Streak length of the specular beam from terraces of finite length

**1. Geometry and conventions**

I put x along the surface in the forward direction of the incident beam, y across it in the surface, and z along the outward normal. Angles θ are glancing angles, measured from the surface. The azimuth φ is measured in the surface from x. The electrons scatter elastically, so the incident and outgoing waves share the vacuum wave number k = 2π/λ:

k_i = k (cos θ_i, 0, −sin θ_i)
k_f = k (cos θ cos φ, cos θ sin φ, sin θ)

With Q = k_f − k_i the components parallel to the surface are

Q_x = k (cos θ cos φ − cos θ_i)
Q_y = k cos θ sin φ

The specular beam has Q_x = Q_y = 0, hence φ = 0 and θ = θ_i. I call its exit angle θ_f, so θ_f = θ_i at the beam centre. During the whole calculation the incident direction stays fixed and the exit direction varies.

For sideways displacements I need a true angle between directions. At fixed θ, a small step dφ turns k_f by the angle dβ = cos θ dφ, because the component of k_f in the surface has length k cos θ. I therefore use β = φ cos θ near φ = 0.

**2. Premises**

(a) A terrace is a flat rectangle of length L along x and width W along y. It is fully illuminated by a plane wave, and neighbouring steps do not obstruct the outgoing wave.

(b) Each unit area of a terrace scatters with the same strength g, and g is constant over the exit directions that make up the specular beam.

(c) Different terraces contribute with phases that are independent and uniformly distributed over a full turn, for every exit direction in the beam.

(d) The detector is far away in the Fraunhofer sense, which step 3 makes quantitative.

Premise (c) gives L its meaning: it is the length over which the scattered wave keeps a fixed phase relation. Step 5 shows what happens when (c) is dropped.

**3. Amplitude of one terrace**

Let r be a point of the terrace measured from its centre, n the unit vector along k_f, and R the distance from the centre to the detector. The path from r to the detector expands as

|R n − r| = R − n·r + [r² − (n·r)²]/(2R) + …

The term −n·r, together with the incident phase k_i·r, gives the phase −Q·r. The next term adds at most k r²/(2R). On a square terrace the corners have r² = L²/2, so this phase is bounded by

k L²/(4R) = π L²/(2λR)

I drop it on the premise that this bound is much smaller than one radian. The numerical example below checks this.

What remains is a Fourier integral over the rectangle. With a terrace phase α, which contains its height and position,

A = g e^{iα} ∫ dx ∫ dy e^{−i(Q_x x + Q_y y)}

where x runs from −L/2 to L/2 and y from −W/2 to W/2. The odd, imaginary part of each integral vanishes by symmetry. The even part gives

∫ cos(Q_x x) dx = 2 sin(Q_x L/2)/Q_x = L S(Q_x L/2), with S(u) = sin u / u and S(0) = 1

The y integral has the same form, so

A = g e^{iα} L W S(Q_x L/2) S(Q_y W/2)

The angles and k in this expression are vacuum quantities. Under premise (b) the material enters through the common factor g, which changes the brightness of the beam and leaves its shape unchanged.

**4. Adding the terraces**

For N equal terraces the intensity is |Σ A_j|². Its cross terms contain e^{i(α_j − α_l)} with j ≠ l. Independence lets me average the two factors separately, and a uniform phase has ⟨e^{iα}⟩ = 0. The cross terms therefore average to zero, leaving

I = N g² L² W² S²(Q_x L/2) S²(Q_y W/2)

The beam thus has the shape produced by a single terrace.

**5. Why the phase premise matters**

I take two terraces of length L that adjoin along x, with phase difference Δ. Their centres are L apart, so the intensity of the pair is the intensity of one terrace multiplied by

|1 + e^{i(Δ − Q_x L)}|² = 4 cos²[(Q_x L − Δ)/2]

Averaged over Δ from 0 to 2π this factor is 2, in agreement with step 4.

If instead Δ = 0, the two amplitudes add to

2 cos(Q_x L/2) · 2 sin(Q_x L/2)/Q_x = 2 sin(Q_x L)/Q_x

This is the amplitude of one terrace of length 2L. A step that introduces no phase difference therefore leaves no mark on the width, and the two terraces count as one. If Δ = π, the factor becomes 4 sin²(Q_x L/2), which vanishes at Q_x = 0: the specular beam splits. The length in the final formula is accordingly a coherent length, and it equals the distance between steps under premise (c).

**6. Width in reciprocal space**

I define the breadth of a profile as its area divided by its peak height. Since ∫ S²(u) du = π over the whole real axis, and u = Q_x L/2,

ΔQ_x = (2/L) π = 2π/L

Likewise ΔQ_y = 2π/W. The first zero of S²(Q_x L/2) lies at |Q_x| = 2π/L, so this breadth also equals the distance from the peak to the first zero.

For the full width at half maximum I need the root u_h of S²(u) = 1/2, which is u_h = 1.392. The full width is 4u_h/L, or 0.8859 times 2π/L. The same factor multiplies the widths along x and y, so it cancels from their ratio.

**7. From reciprocal space to exit angles**

Along the streak I keep φ = 0 and differentiate at fixed incidence:

∂Q_x/∂θ = −k sin θ

Across the streak I keep θ = θ_f and use dβ = cos θ dφ:

∂Q_y/∂β = (1/cos θ) ∂Q_y/∂φ = k at φ = 0

The mixed derivatives vanish at the beam centre: ∂Q_x/∂φ is proportional to sin φ, and so is ∂Q_y/∂θ. To first order the two directions therefore decouple, and each breadth is divided by the size of its own derivative:

Δθ = (2π/L)/(k sin θ_f) = λ/(L sin θ_f)

Δβ = (2π/W)/k = λ/W

For equal lengths, W = L, the ratio is

Δθ/Δβ = 1/sin θ_f

This is the foreshortening amplification. The breadths here are those of the profile with Q linearised in the exit angles.

There is a direct geometric reading. When θ grows by dθ, the unit vector n changes by (−sin θ, 0, cos θ) dθ. Its component along the terrace is −sin θ dθ, so the path difference between the two ends of the terrace changes by L sin θ dθ in magnitude. The first zero needs a change of one wavelength, which gives dθ = λ/(L sin θ_f). A sideways turn dβ acts on the full width W and changes the path difference by W dβ. Seen from the exit direction, the terrace has length L sin θ_f and width W, and the diffraction widths are the inverse of these apparent dimensions.

**8. Second-order terms**

The sideways cut at fixed θ also changes Q_x, through cos φ. At the first zero across the beam, φ = λ/(L cos θ_f) to leading order for W = L, and then

Q_x L/2 = −πλ/(2L cos θ_f)

This is of order λ/L when cos θ_f is of order one, and it vanishes as λ/L → 0.

The cut along the streak needs more care, because sin θ_f is small at grazing exit. I set ε = λ/L. At φ = 0 the first zeros satisfy

cos θ₊ = cos θ_f − ε and cos θ₋ = cos θ_f + ε

Expanding the inverse cosine in ε gives

θ₊ − θ_f = ε/sin θ_f − ε² cos θ_f/(2 sin³ θ_f) + ε³ (1 + 2cos² θ_f)/(6 sin⁵ θ_f) − …

The lower zero follows by changing the sign of ε. In half the distance between the zeros the even powers cancel:

(θ₊ − θ₋)/2 = (ε/sin θ_f) [1 + ε² (1 + 2cos² θ_f)/(6 sin⁴ θ_f) + …]

The expansion parameter at grazing exit is ε/sin² θ_f, so the linear result requires λ/L ≪ sin² θ_f. The ε² term shifts both zeros towards the surface. The streak therefore reaches farther below its centre than above it.

The lower zero lies above the surface horizon when cos θ₋ < 1, that is, when

L > λ/(1 − cos θ_f)

For a shorter terrace the central maximum is cut by the horizon before it reaches its lower zero.

Step 8 is illustrated here by the distances of the first zeros from the beam centre, plotted against θ_f = θ_i for square terraces of side L = W = 100 nm and a wavelength of 0.07663 Å. Towards grazing exit the streak grows longer while the width across the beam, λ/L, stays the same. The two exact zeros separate from the linear result there, the lower one more strongly than the upper one.

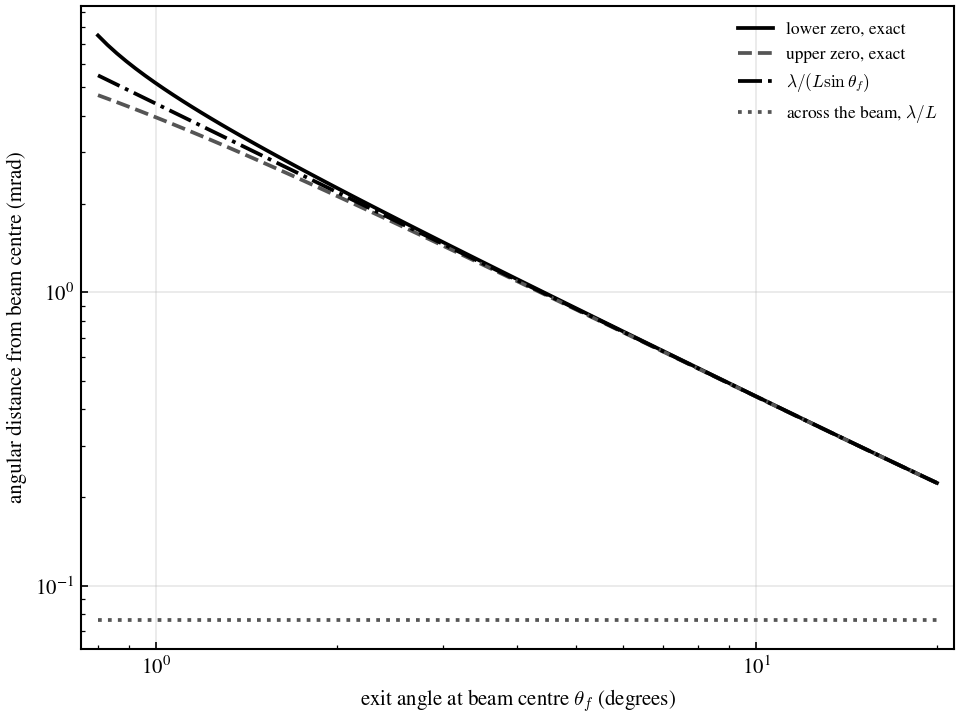

**9. Unequal terraces**

I now let L and W vary independently from terrace to terrace, both with the same distribution. Random phases still remove the cross terms, and independence factorises the mean intensity into

⟨L² S²(Q_x L/2)⟩ ⟨W² S²(Q_y W/2)⟩

The first factor has area 2π⟨L⟩ and peak ⟨L²⟩. Its breadth is therefore 2π/L_eff, with

L_eff = ⟨L²⟩/⟨L⟩

The second factor has the same breadth in Q_y. The conversion to angles is unchanged, so the ratio remains 1/sin θ_f.

For the distribution p(L) = e^{−L/ℓ}/ℓ the average can be done in closed form:

⟨L² S²(Q_x L/2)⟩ = ⟨2(1 − cos Q_x L)⟩/Q_x² = 2ℓ²/(1 + Q_x² ℓ²)

This is a Lorentzian of breadth π/ℓ, in agreement with L_eff = 2ℓ. Reading the breadth as 2π divided by the mean length would in this case overestimate the mean length by a factor of 2.

**10. Lengths on a flat screen**

Let the screen stand perpendicular to x at distance D from the scattering region, and let all diffracted directions start from one point. A ray along k_f meets the screen at

Y = D tan φ and Z = D tan θ/cos φ

At φ = 0 this gives dZ = D dθ/cos² θ and dY = D dφ = D dβ/cos θ. For W = L the lengths become

ΔZ = D λ/(L sin θ_f cos² θ_f)
ΔY = D λ/(L cos θ_f)

Their ratio is 1/(sin θ_f cos θ_f). The angular ratio is 1/sin θ_f, and the further factor 1/cos θ_f comes from the oblique projection onto the screen.

**11. Illustration: MgO(001) at 25 keV**

I apply the model to a cleaved MgO(001) surface with square terraces of side L = W = 100 nm. The glancing angle is set to θ_i = θ_f = 2°, and the screen stands at D = 300 mm. The terraces satisfy the premises above, including the random phases.

The wavelength follows from the relativistic energy relation (T + mc²)² = p²c² + m²c⁴, where T is the kinetic energy and m the electron mass. Solving for p and using λ = h/p,

λ = hc/√[T(T + 2mc²)] = 0.07663 Å

The small parameter is λ/L = 7.66 × 10⁻⁵. The widths in angle are

across the beam: Δβ = λ/L = 0.0766 mrad
along the streak: Δθ = λ/(L sin θ_f) = 2.20 mrad = 0.126°

and the amplification is

Δθ/Δβ = 1/sin θ_f = 28.7

On the screen the corresponding lengths are ΔZ = 0.660 mm and ΔY = 0.0230 mm, with ratio 28.7.

I check the approximations with the same inputs. The Fraunhofer phase bound π L²/(2λD) is 0.00683 rad, which is below one hundredth of a radian. The exact first zeros lie 2.13 mrad above and 2.27 mrad below the beam centre, so the streak is longer on the side facing the surface. Half their separation is 2.20 mrad, which agrees with λ/(L sin θ_f) to better than one percent. The lower zero stays above the horizon, since the terrace is longer than λ/(1 − cos θ_f) = 12.6 nm.

As a last check I take the half-maximum points from the full expressions for Q_x and Q_y, without linearising. The ratio of the two full widths is then 28.66, against 1/sin θ_f = 28.65. For this model surface, a square terrace produces a streak whose angular length exceeds its angular width by the factor 28.7.